\textbf{Student.} Cutting a cylindrical charge-trap cell into $m$ sectors leaves the layer thicknesses and the stored charge per area as they were. Why should the threshold voltage become noisier?

\textbf{Lecturer.} Because the same threshold shift is then carried by fewer electrons. We shall show in two ways that the step per electron grows by $m$, and that the spread caused by charge loss at a fixed window grows by $\sqrt m$.

The model has a channel surface of radius $r_0$ and a coaxial gate of radius $r_g$, both equipotentials of length $L$. Between them lie linear dielectrics of relative permittivity $\varepsilon(r)$. The trapped electrons, each of charge $-q$ with $q>0$, sit at radius $r_c$ in a hafnium oxide layer. Radial cuts of zero width divide channel, dielectrics and gate into $m$ equal, electrically separate sectors of angle $\theta=2\pi/m$. Each sector is read on its own, and $m=1$ is the uncut cell.

\textbf{Student.} A cut exposes new faces. What does the field do there, and what do you call the threshold?

\textbf{Lecturer.} We neglect edge fields by imposing zero normal field on the cut faces and on the two ends. The channel is grounded, and the threshold is the gate voltage at which the total channel charge of a sector reaches a prescribed value. Shifts are measured from the threshold with empty traps. The window $W$ is the shift of the highest programmed state and is the same for every $m$. Each sector starts in that state with the same whole number $N_m$ of electrons. The layers enter through the dimensionless integral
\begin{equation}
S(r)=\int_r^{r_g}\frac{dr'}{\varepsilon(r')\,r'} .
\label{eq:S}
\end{equation}

\subsection*{First route: Gauss's law and Poisson counting}

\textbf{Lecturer.} Spread $N$ electrons uniformly over the sector's sheet at $r_c$, so that the field is radial. Compare the sector at threshold with and without them. The channel charge is the same in both states, so the change $\Delta E_r$ of the field vanishes for $r<r_c$. For $r>r_c$, Gauss's law on a surface of area $\theta rL$ gives
\begin{equation}
\theta rL\,\varepsilon_0\varepsilon(r)\,\Delta E_r=-Nq .
\end{equation}
Integrating out to the gate gives the threshold shift,
\begin{equation}
\Delta V_T=-\int_{r_c}^{r_g}\Delta E_r\,dr=\frac{Nq}{C_m},
\qquad
C_m=\frac{\theta\varepsilon_0L}{S(r_c)}=\frac{C_1}{m}.
\label{eq:C}
\end{equation}
Here $C_m$ is the capacitance between gate and charge sheet. The step per electron is therefore
\begin{equation}
v_m=\frac{q}{C_m}=\frac{m\,q\,S(r_c)}{2\pi\varepsilon_0L}=m\,v_1 .
\label{eq:step}
\end{equation}

\textbf{Student.} The sheet also has a capacitance to the channel. Haven't you dropped it?

\textbf{Lecturer.} At fixed channel charge the field between channel and sheet is unchanged. The voltage across that capacitance is then unchanged too, and it adds nothing to the shift. Now fix the window:
\begin{equation}
N_m=\frac{W}{v_m}=\frac{N_1}{m},
\label{eq:N}
\end{equation}
with $N_1$ taken to be a multiple of $m$. During storage, let a small fraction $p$ of these electrons escape, with the same $p$ for every $m$.

\textbf{Student.} If every sector loses the same fraction, they all shift equally and there is no spread.

\textbf{Lecturer.} The fraction is fixed in the mean. We take the number $k$ lost from a sector to follow the Poisson law
\begin{equation}
P(k)=e^{-\mu}\frac{\mu^k}{k!},\qquad \mu=pN_m .
\label{eq:poisson}
\end{equation}
Cancelling $k$ or $k(k-1)$ against the factorial leaves the exponential series, so $\langle k\rangle=\mu$ and $\langle k(k-1)\rangle=\mu^2$. The variance of $k$ is $\mu^2+\mu-\mu^2=\mu$. The threshold falls by $kv_m$, so its mean drop is $v_mpN_m=pW$ for every $m$. Its standard deviation, which we call the spread, is
\begin{equation}
\sigma_m^{\mathrm P}=v_m\sqrt{pN_m}=\sqrt{pWv_m}=\sqrt m\,\sigma_1^{\mathrm P}.
\label{eq:sigP}
\end{equation}
The step contributes a factor $m$, and the fluctuation of the count contributes $1/\sqrt m$.

\subsection*{Second route: reciprocity and a rate equation}

\textbf{Student.} I object twice. An electron is a point, and one beside a cut might act differently from one in the middle. You also postulated the Poisson law, although a sector cannot lose more electrons than it holds.

\textbf{Lecturer.} Then we start again, with neither a uniform sheet nor a Poisson law. Define a weighting function $w$ in the charge-free sector by $\nabla\cdot(\varepsilon\nabla w)=0$, with $w=1$ on the channel, $w=0$ on the gate and zero normal derivative on the other faces. The function
\begin{equation}
w(r)=\frac{S(r)}{S(r_0)},
\qquad
\varepsilon r\,\frac{dw}{dr}=-\frac{1}{S(r_0)},
\end{equation}
meets all these conditions for any sector angle, and by the uniqueness theorem it is the solution. The gate-to-channel capacitance $K_m$ follows from its field energy, integrated over the dielectric volume $\Omega$:
\begin{equation}
K_m=\int_\Omega\varepsilon_0\varepsilon\,|\nabla w|^2\,d\Omega
=\frac{\theta\varepsilon_0L}{S(r_0)^2}\int_{r_0}^{r_g}\frac{dr}{\varepsilon r}
=\frac{\theta\varepsilon_0L}{S(r_0)} .
\end{equation}

Now let $\phi$ be the potential with gate voltage $V_G$ and point electrons at positions $\mathbf r_i$. It obeys $\nabla\cdot(\varepsilon_0\varepsilon\nabla\phi)=q\sum_i\delta(\mathbf r-\mathbf r_i)$. With $\partial_\nu$ the derivative along the normal pointing out of the dielectric, Green's second identity reads
\begin{equation}
q\sum_i w(\mathbf r_i)
=\oint\varepsilon_0\varepsilon\,\bigl(w\,\partial_\nu\phi-\phi\,\partial_\nu w\bigr)\,dA .
\end{equation}
The cut faces and ends contribute zero. On the channel, $w=1$ and $\phi=0$, so the integral there is the channel charge $Q$. On the gate, $w=0$ and $\phi=V_G$, while $\varepsilon_0\varepsilon\,\partial_\nu w$ integrates to $-K_m$. Hence
\begin{equation}
Q=-K_mV_G+q\sum_i w(\mathbf r_i).
\end{equation}
To hold $Q$ at its threshold value, each electron at radius $r_c$ requires the gate voltage to rise by
\begin{equation}
v_m=\frac{q\,w(r_c)}{K_m}=\frac{m\,q\,S(r_c)}{2\pi\varepsilon_0L}.
\label{eq:step2}
\end{equation}
This agrees with Eq.~\eqref{eq:step}, and the gate-to-charge capacitance $q/v_m$ is again $C_1/m$. Since $w$ depends on neither angle nor axial position, an electron beside a cut gives the same step as one in the middle.

\textbf{Student.} That answers my first objection. What replaces the Poisson law?

\textbf{Lecturer.} Let each electron escape independently at a constant rate $\lambda$, without recapture. The probability $P_n(t)$ that $n$ electrons remain obeys
\begin{equation}
\frac{dP_n}{dt}=\lambda(n+1)P_{n+1}-\lambda nP_n ,
\end{equation}
starting from $n=N_m=W/v_m$. Multiply by $n$ or by $n^2$, sum, and shift the index in the first term:
\begin{equation}
\frac{d\langle n\rangle}{dt}=-\lambda\langle n\rangle,
\qquad
\frac{d\langle n^2\rangle}{dt}=-2\lambda\langle n^2\rangle+\lambda\langle n\rangle .
\end{equation}
The first equation gives $\langle n\rangle=N_me^{-\lambda t}$, so the mean fraction lost is $p=1-e^{-\lambda t}$. The variance $D=\langle n^2\rangle-\langle n\rangle^2$ starts at zero and obeys
\begin{equation}
\frac{dD}{dt}=-2\lambda D+\lambda N_me^{-\lambda t}.
\end{equation}
The integrating factor $e^{2\lambda t}$ yields
\begin{equation}
D=N_m\bigl(e^{-\lambda t}-e^{-2\lambda t}\bigr)=N_m\,p(1-p).
\end{equation}
The remaining threshold shift is $nv_m$, so its spread is
\begin{equation}
\sigma_m=v_m\sqrt D=\sqrt{p(1-p)\,Wv_m}=\sqrt m\,\sigma_1 .
\label{eq:sigB}
\end{equation}

\textbf{Student.} That is not Eq.~\eqref{eq:sigP}.

\textbf{Lecturer.} The two differ by the factor $\sqrt{1-p}$, which tends to one as $p\to0$. That factor cancels between cut and uncut cells, so the ratio $\sqrt m$ holds for any common $p$ with $0<p<1$.

\textbf{Student.} Yet the $m$ sectors together hold as many electrons as the uncut cell. Where does the extra noise come from?

\textbf{Lecturer.} From reading them separately. The average of $m$ independent sector thresholds has variance $\sigma_m^2/m=\sigma_1^2$, which is that of the uncut cell. Storing different data in each sector gives up this averaging.

\subsection*{A four-bit model cell}

\textbf{Student.} Does it matter, if the mean drop is unchanged?

\textbf{Lecturer.} Take a model cell in which all of the following parameters are assumed. The channel radius is 30~nm and the length is 25~nm. The tunnel oxide, hafnium oxide trap layer and blocking oxide are 5, 6 and 7~nm thick. The relative permittivity is $\varepsilon_H=20$ in the trap layer and $\varepsilon_O=4$ in the other two. The electrons sit at mid-thickness of the trap layer, with $N_1=1200$ and $p=0.02$.

With $r_2$ the outer radius of the trap layer, Eq.~\eqref{eq:S} gives
\begin{equation}
S(r_c)=\frac{1}{\varepsilon_H}\ln\frac{r_2}{r_c}+\frac{1}{\varepsilon_O}\ln\frac{r_g}{r_2}=0.0432,
\end{equation}
and the window is $W=N_1v_1=5.97$~V. Four bits per sector require 16 levels, which we space equally by $W/15$. Put the read reference midway between the top two levels, at $W/30=199$~mV below the top. The mean drop, $pW=119$~mV, is smaller than this margin. A sector in the top state is misread when its threshold falls below the reference, that is, when $k>N_m/30$. With Eq.~\eqref{eq:poisson} the probability is
\begin{equation}
P_{\mathrm{err}}=1-\sum_{k=0}^{N_m/30}e^{-\mu}\frac{\mu^k}{k!}.
\end{equation}

\begin{center}
\begin{tabular}{cccccc}
\hline
$m$ & $v_m$ (mV) & $N_m$ & $\sigma_m^{\mathrm P}$ (mV) & $\sigma_m$ (mV) & $P_{\mathrm{err}}$ (\%) \\
\hline
1 & 4.98 & 1200 & 24.4 & 24.1 & 0.099 \\
2 & 9.95 & 600 & 34.5 & 34.1 & 1.2 \\
4 & 19.9 & 300 & 48.8 & 48.3 & 4.3 \\
\hline
\end{tabular}
\end{center}

In this model, cutting into four doubles the spread and multiplies the misread probability of the top state by 43, at the same mean drop.

Summing the Poisson law over the losses $k>N_m/30$ gives the misread probability at other loss fractions too, and the figure shows it against $p$ for $m=1$, 2 and 4, with the window held at $W=5.97$ V and the read margin at 199 mV. The smaller the loss, the larger the factor by which cutting raises $P_{\mathrm{err}}$, because a misread then lies far out in the tail of the distribution, where the spread matters most. The curves draw together as the mean drop $pW$ approaches the margin.

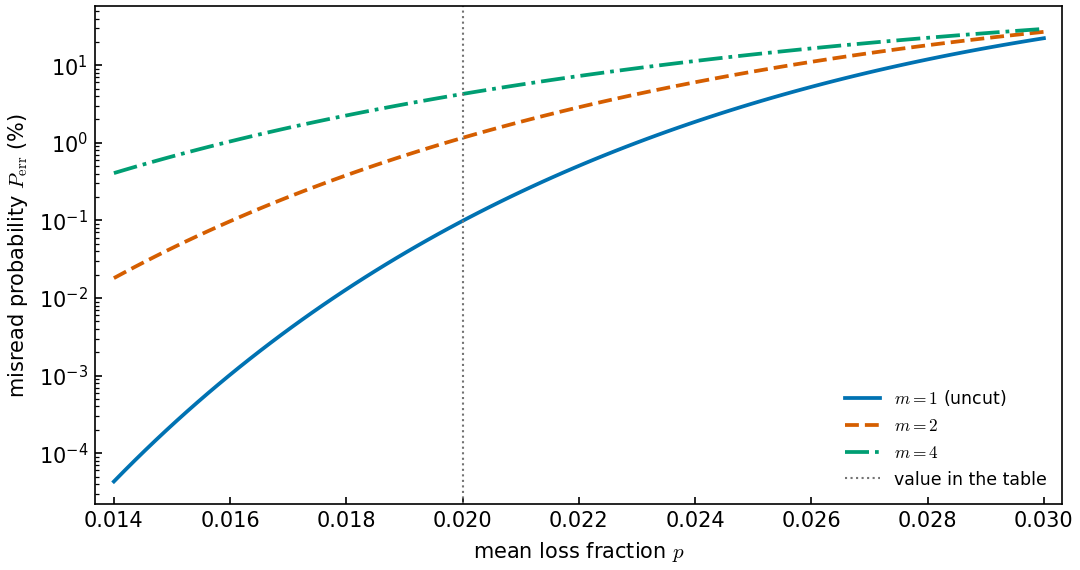

\subsection*{What each route assumes}

\textbf{Student.} The routes agree, but which premises do they share?

\textbf{Lecturer.} Both use linear coaxial dielectrics, equipotential electrodes and a threshold set by the total channel charge. Both use equal, separately read sectors with cuts of zero width and no edge fields. Both place the electrons at one radius, start without any spread in their number, and keep $W$, $p$, the length and the layer stack the same for every $m$.

The first route adds a uniform charge sheet, which makes the field radial. It also postulates Poisson statistics for a small mean loss.

The second route allows point electrons at any angle and axial position, and any loss fraction. It assumes instead independent escape without recapture, at one constant rate that does not depend on the stored charge.

\textbf{Student.} And if cutting changes that rate?

\textbf{Lecturer.} Then the loss fraction becomes $p_m$, and the same variance calculation gives
\begin{equation}
\frac{\sigma_m}{\sigma_1}=\sqrt{m\,\frac{p_m(1-p_m)}{p_1(1-p_1)}} .
\end{equation}
The step $v_m=mv_1$ is unaffected, because it follows from electrostatics. At equal loss fraction and equal window, the spread is larger by $\sqrt m$.